\section*{Premises and conventions}

I derive the retention time of a one-transistor DRAM cell that stores a high level while its access transistor is off and its bitline alternates between two states. In the state I call static, the bitline rests at its precharge level. In the state I call dynamic, it is driven to the level opposite to the stored one. I write $\tau$ for the running time, counted from the end of the write, and $t$ for the retention time. A current is positive when it removes charge from the storage node. My premises are the following.

\begin{enumerate}
\item[P1.] The node has a constant capacitance $C$ and starts at the voltage $V_0$. It is neither rewritten nor refreshed during the interval considered.
\item[P2.] The datum is lost when the node voltage $V$ first reaches a fixed level $V_{\mathrm f}<V_0$. This level is the same in both bitline states.
\item[P3.] At each instant the bitline is in one of the two states, and it switches a finite number of times in any finite interval. A switch takes no time and leaves the charge and the voltage of the node unchanged.
\item[P4.] The total leakage current is $I_{\mathrm{stat}}$ in the static state and $I_{\mathrm{dyn}}$ in the dynamic state, with $I_{\mathrm{dyn}}>I_{\mathrm{stat}}>0$. Both currents are independent of the node voltage, of time and of the earlier states of the bitline.
\end{enumerate}

I describe the bitline schedule by a function $s(\tau)$ that equals 1 in the dynamic state and 0 in the static state. The time spent in the dynamic state up to $\tau$ is then
\begin{equation}
\theta(\tau)=\int_0^{\tau}s(\tau')\,d\tau' ,
\label{eq:theta}
\end{equation}
and the time spent in the static state is $\tau-\theta(\tau)$.

\section*{Charge balance}

The node charge changes at the rate $C\,dV/d\tau$ by P1. Charge conservation and P4 give, between switches,
\begin{equation}
C\,\frac{dV}{d\tau}=-s(\tau)\,I_{\mathrm{dyn}}-\bigl[1-s(\tau)\bigr]I_{\mathrm{stat}} .
\label{eq:balance}
\end{equation}
By P3 the voltage is continuous at each switch, so I can integrate over the successive intervals and add the results without any jump terms:
\begin{equation}
C\bigl[V_0-V(\tau)\bigr]=I_{\mathrm{dyn}}\,\theta(\tau)+I_{\mathrm{stat}}\bigl[\tau-\theta(\tau)\bigr].
\label{eq:lost}
\end{equation}
By P2 the datum is lost when the left side reaches the critical charge
\begin{equation}
Q_{\mathrm c}=C\,(V_0-V_{\mathrm f}).
\label{eq:Qc}
\end{equation}

I define the static and dynamic retention times as those of a cell whose bitline stays in the respective state throughout. Setting first $\theta=0$ and then $\theta=\tau$ in \eqref{eq:lost}, I find
\begin{equation}
t_{\mathrm{stat}}=\frac{Q_{\mathrm c}}{I_{\mathrm{stat}}},
\qquad
t_{\mathrm{dyn}}=\frac{Q_{\mathrm c}}{I_{\mathrm{dyn}}} .
\label{eq:pure}
\end{equation}
The same $Q_{\mathrm c}$ appears in both because the starting level and the failure level are common to the two states. The ordering in P4 gives $t_{\mathrm{dyn}}<t_{\mathrm{stat}}$. For later use I introduce the ratio of the two times and the difference of their reciprocals,
\begin{equation}
k=\frac{t_{\mathrm{stat}}}{t_{\mathrm{dyn}}}>1,
\qquad
\Delta=\frac{1}{t_{\mathrm{dyn}}}-\frac{1}{t_{\mathrm{stat}}}>0 .
\label{eq:kDelta}
\end{equation}

\section*{The duty-cycle law}

Let $x=C(V_0-V)/Q_{\mathrm c}$ be the fraction of the critical charge already lost. Dividing \eqref{eq:lost} by $Q_{\mathrm c}$ and eliminating the currents with \eqref{eq:pure}, I obtain
\begin{equation}
x(\tau)=\frac{\theta(\tau)}{t_{\mathrm{dyn}}}+\frac{\tau-\theta(\tau)}{t_{\mathrm{stat}}} .
\label{eq:x}
\end{equation}
This function is continuous, starts at zero and has a slope of either $1/t_{\mathrm{stat}}$ or $1/t_{\mathrm{dyn}}$. It therefore rises strictly and lies between $\tau/t_{\mathrm{stat}}$ and $\tau/t_{\mathrm{dyn}}$. Consequently the failure condition $x(t)=1$ has a single solution for every schedule, and this solution satisfies $t_{\mathrm{dyn}}\le t\le t_{\mathrm{stat}}$.

I define the duty cycle as the fraction of the interval from the write to the failure that the bitline spends in the dynamic state,
\begin{equation}
D=\frac{\theta(t)}{t} .
\label{eq:D}
\end{equation}
With $\theta(t)=Dt$, the failure condition reads
\begin{equation}
1=\frac{Dt}{t_{\mathrm{dyn}}}+\frac{(1-D)\,t}{t_{\mathrm{stat}}} .
\label{eq:shares}
\end{equation}
Since $t>0$, I can divide by it and arrive at the result
\begin{equation}
\boxed{\;\frac{1}{t}=\frac{D}{t_{\mathrm{dyn}}}+\frac{1-D}{t_{\mathrm{stat}}}\;}
\label{eq:law}
\end{equation}
Under P1 to P4, the retention time is the harmonic mean of the two limiting times, weighted with the fractions of time spent in the two states. The number and the order of the switches before failure enter through $D$ alone, because \eqref{eq:x} contains the schedule through $\theta$ alone. The cases $D=0$ and $D=1$ return $t_{\mathrm{stat}}$ and $t_{\mathrm{dyn}}$.

Multiplying \eqref{eq:law} by $Q_{\mathrm c}$ expresses the same result through the time-averaged current:
\begin{equation}
t=\frac{Q_{\mathrm c}}{\bar I},
\qquad
\bar I=D\,I_{\mathrm{dyn}}+(1-D)\,I_{\mathrm{stat}} .
\label{eq:Ibar}
\end{equation}
If the leakage runs through parallel paths $j$, each carrying a constant current in each state, the total currents are sums over the paths, and
\begin{equation}
\frac{1}{t}=\sum_j\frac{D\,I_{j,\mathrm{dyn}}+(1-D)\,I_{j,\mathrm{stat}}}{Q_{\mathrm c}} .
\label{eq:paths}
\end{equation}
A path that carries the same current in both states thus adds a term independent of $D$. A path that is shut in the static state adds a term proportional to $D$.

\section*{A periodic bitline schedule}

The duty cycle \eqref{eq:D} refers to an interval whose end is the unknown $t$. To predict $t$ from a prescribed schedule, I now take $s(\tau)$ periodic with period $P$. Each period consists of one dynamic interval of length $D_0P$ and one static interval of length $(1-D_0)P$, with $0<D_0<1$. The write may end at any phase of this pattern. I denote by $t_{\mathrm h}$ the value that the harmonic law gives for the nominal duty cycle $D_0$:
\begin{equation}
\frac{1}{t_{\mathrm h}}=\frac{D_0}{t_{\mathrm{dyn}}}+\frac{1-D_0}{t_{\mathrm{stat}}}
=\frac{1}{t_{\mathrm{stat}}}+D_0\,\Delta .
\label{eq:th}
\end{equation}

To compare $t$ with $t_{\mathrm h}$, I split the accumulated dynamic time into a uniform part and a remainder,
\begin{equation}
\theta(\tau)=D_0\,\tau+g(\tau),\qquad g(0)=0 .
\label{eq:g}
\end{equation}
During a dynamic interval $g$ has the slope $1-D_0$ and rises by $D_0(1-D_0)P$. During a static interval it has the slope $-D_0$ and falls by the same amount. Hence $g$ is periodic, and its values fill a range of width $D_0(1-D_0)P$. This range contains $g(0)=0$, so that
\begin{equation}
|g(\tau)|\le D_0(1-D_0)\,P .
\label{eq:gbound}
\end{equation}
Inserting \eqref{eq:g} into \eqref{eq:x} and collecting the terms proportional to $\tau$ gives
\begin{equation}
x(\tau)=\frac{\tau}{t_{\mathrm h}}+\Delta\,g(\tau).
\label{eq:xg}
\end{equation}
The condition $x(t)=1$ then becomes $t-t_{\mathrm h}=-t_{\mathrm h}\,\Delta\,g(t)$, and \eqref{eq:gbound} yields
\begin{equation}
|t-t_{\mathrm h}|\le D_0(1-D_0)\,P\,\Delta\,t_{\mathrm h}<(1-D_0)\,P .
\label{eq:bound}
\end{equation}
In the last step I used $D_0\,\Delta\,t_{\mathrm h}=1-t_{\mathrm h}/t_{\mathrm{stat}}<1$, which follows from \eqref{eq:th}. The nominal duty cycle therefore predicts the retention time to better than one static interval, whatever the phase. As $P\to0$ at fixed $D_0$, the retention time tends to $t_{\mathrm h}$.

I can also solve for $t$ directly. By \eqref{eq:xg}, each full period removes the fraction $P/t_{\mathrm h}$ of the critical charge. The number $n$ of completed periods and the fraction $\rho$ that remains after them are
\begin{equation}
n=\left\lfloor\frac{t_{\mathrm h}}{P}\right\rfloor,
\qquad
\rho=1-\frac{nP}{t_{\mathrm h}} .
\label{eq:nrho}
\end{equation}
If $\rho=0$, then $t=t_{\mathrm h}$ for every phase. Otherwise the remainder is lost during the next period. In schedule A the write ends at the start of a dynamic interval, which can remove the fraction $\rho_{\mathrm A}=D_0P/t_{\mathrm{dyn}}$. Any excess over this fraction leaks away at the static rate, so
\begin{equation}
t_{\mathrm A}=nP+
\begin{cases}
\rho\,t_{\mathrm{dyn}}, & \rho<\rho_{\mathrm A},\\
D_0P+(\rho-\rho_{\mathrm A})\,t_{\mathrm{stat}}, & \rho\ge\rho_{\mathrm A}.
\end{cases}
\label{eq:tA}
\end{equation}
In schedule B the write ends at the start of a static interval, which can remove the fraction $\rho_{\mathrm B}=(1-D_0)P/t_{\mathrm{stat}}$. Exchanging the roles of the two states gives
\begin{equation}
t_{\mathrm B}=nP+
\begin{cases}
\rho\,t_{\mathrm{stat}}, & \rho<\rho_{\mathrm B},\\
(1-D_0)P+(\rho-\rho_{\mathrm B})\,t_{\mathrm{dyn}}, & \rho\ge\rho_{\mathrm B}.
\end{cases}
\label{eq:tB}
\end{equation}
Schedule A starts at the minimum of $g$, so that $g\ge0$ throughout, and schedule B starts at its maximum, so that $g\le0$. From $t-t_{\mathrm h}=-t_{\mathrm h}\,\Delta\,g(t)$ I conclude that $t_{\mathrm A}\le t_{\mathrm h}\le t_{\mathrm B}$.

\section*{Consequences of the law}

With the abbreviations \eqref{eq:kDelta}, the law \eqref{eq:law} and its first two derivatives are
\begin{equation}
t=\frac{t_{\mathrm{stat}}}{1+(k-1)D},
\qquad
\frac{dt}{dD}=-\Delta\,t^2,
\qquad
\frac{d^2t}{dD^2}=2\Delta^2t^3 .
\label{eq:shape}
\end{equation}
The retention time is thus a decreasing, convex function of $D$, steepest at $D=0$. It falls to half the static value when the denominator equals 2, that is, at
\begin{equation}
D_{1/2}=\frac{1}{k-1},
\label{eq:half}
\end{equation}
which is an admissible duty cycle for $k\ge2$.

The two terms of \eqref{eq:shares} are the shares of the critical charge lost in the two states. The dynamic share is
\begin{equation}
w=\frac{Dt}{t_{\mathrm{dyn}}}=\frac{kD}{1+(k-1)D} .
\label{eq:w}
\end{equation}
For $0<D<1$ the denominator is smaller than $k$, so $w>D$: the dynamic state takes a larger share of the charge than of the time.

To compare the law with the arithmetic mean $t_{\mathrm{ar}}=D\,t_{\mathrm{dyn}}+(1-D)\,t_{\mathrm{stat}}$, I multiply this mean by \eqref{eq:law}:
\begin{equation}
\frac{t_{\mathrm{ar}}}{t}=D^2+(1-D)^2+D(1-D)\Bigl(k+\frac1k\Bigr)
=1+D(1-D)\,\frac{(k-1)^2}{k} .
\label{eq:ar}
\end{equation}
The second form uses $D^2+(1-D)^2=1-2D(1-D)$. The arithmetic mean therefore exceeds the retention time for every $0<D<1$.

Finally, suppose that a refresh restores $V_0$ at the time $T_{\mathrm R}$ provided the datum has survived, and let $D_{\mathrm R}=\theta(T_{\mathrm R})/T_{\mathrm R}$. Since $x$ rises strictly, survival is equivalent to $x(T_{\mathrm R})<1$. Equation \eqref{eq:x} gives $x(T_{\mathrm R})=T_{\mathrm R}\,(1/t_{\mathrm{stat}}+D_{\mathrm R}\Delta)$, so for any schedule the condition is
\begin{equation}
D_{\mathrm R}<D_{\max}=\frac{1/T_{\mathrm R}-1/t_{\mathrm{stat}}}{1/t_{\mathrm{dyn}}-1/t_{\mathrm{stat}}} .
\label{eq:Dmax}
\end{equation}
The limit $D_{\max}$ lies between 0 and 1 when $t_{\mathrm{dyn}}<T_{\mathrm R}<t_{\mathrm{stat}}$.

\section*{Numerical illustration}

I take a model cell with $t_{\mathrm{stat}}=2$~s and $t_{\mathrm{dyn}}=100$~ms, so that $k=20$ and $\Delta=9.50~\mathrm{s}^{-1}$. I assume a periodic schedule with $D_0=0.1$ and $P=20$~ms; the results below are those of this model. The two terms of \eqref{eq:th} give
\begin{equation}
\frac{1}{t_{\mathrm h}}=1.00~\mathrm{s}^{-1}+0.45~\mathrm{s}^{-1}
=1.45~\mathrm{s}^{-1},
\qquad
t_{\mathrm h}=689.7~\mathrm{ms}.
\end{equation}
At $D=D_0$ the dynamic state accounts for 69.0\,\% of the lost charge, by \eqref{eq:w}. The duty cycle exceeds $D_{1/2}=0.0526$, so the retention time is less than half the static value. The arithmetic mean would be 1.81~s, too long by the factor 2.62 of \eqref{eq:ar}.

To express this in currents, I assume $C=20$~fF, $V_0=1.0$~V and $V_{\mathrm f}=0.6$~V, which give $Q_{\mathrm c}=8$~fC. Equation \eqref{eq:pure} then requires $I_{\mathrm{stat}}=4$~fA and $I_{\mathrm{dyn}}=80$~fA. Their weighted average is $\bar I=11.6$~fA, and $Q_{\mathrm c}/\bar I$ reproduces $t_{\mathrm h}$.

For the finite period, \eqref{eq:nrho} gives $n=34$ and $\rho=0.0140$. Equations \eqref{eq:tA} and \eqref{eq:tB} yield $t_{\mathrm A}=681.4$~ms and $t_{\mathrm B}=698.5$~ms. They lie on either side of $t_{\mathrm h}$, within the distance of 11.8~ms allowed by the first inequality of \eqref{eq:bound}. The duty cycles \eqref{eq:D} realised up to failure are 0.1018 for schedule A and 0.09807 for schedule B, and inserting them into \eqref{eq:law} returns $t_{\mathrm A}$ and $t_{\mathrm B}$.

For an assumed refresh interval $T_{\mathrm R}=500$~ms, \eqref{eq:Dmax} gives $D_{\max}=0.158$. This interval contains a whole number of periods, so $D_{\mathrm R}=D_0<D_{\max}$ for every phase. The node has lost 72.5\,\% of its critical charge when the refresh arrives and stands at 0.710~V, above the failure level, so the model cell keeps its datum.

The retention time $t$ given by \eqref{eq:law} is plotted against the duty cycle $D$ for $t_{\mathrm{stat}}=2$~s and $t_{\mathrm{dyn}}=100$~ms, together with the arithmetic mean $t_{\mathrm{ar}}$. The two agree only at $D=0$ and $D=1$: the mean falls linearly, whereas the law drops steeply at small $D$ and is down to half the static value at $D_{1/2}=0.0526$. The law crosses the refresh interval $T_{\mathrm R}=500$~ms at $D_{\max}=0.158$, beyond which the datum is lost before the refresh arrives.

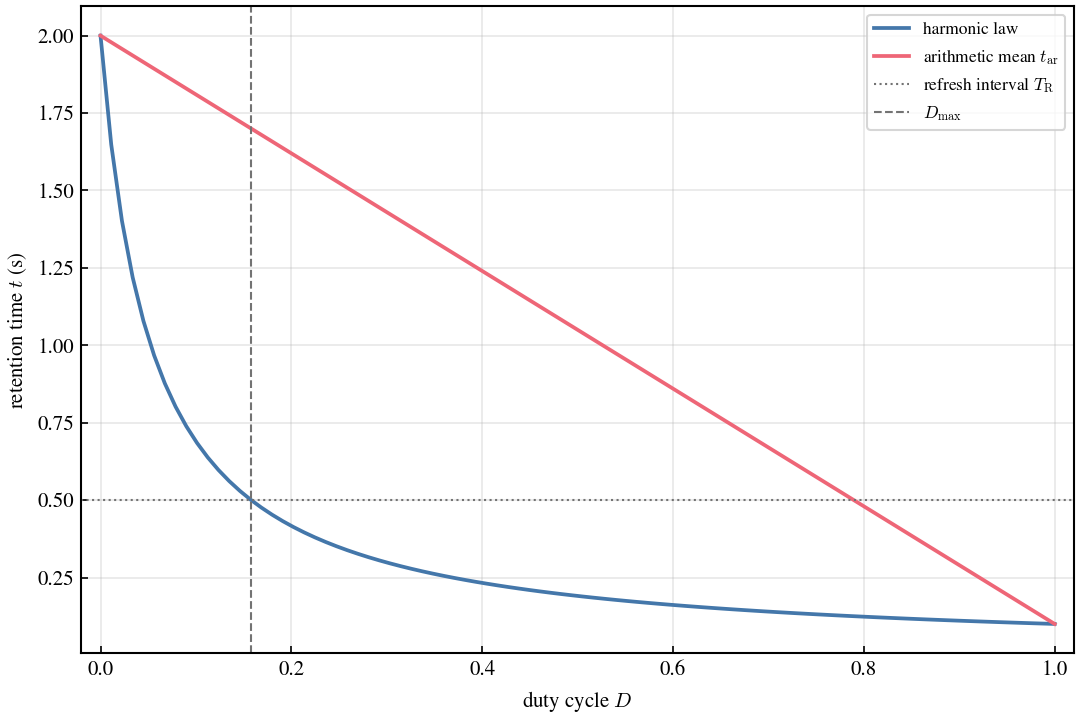

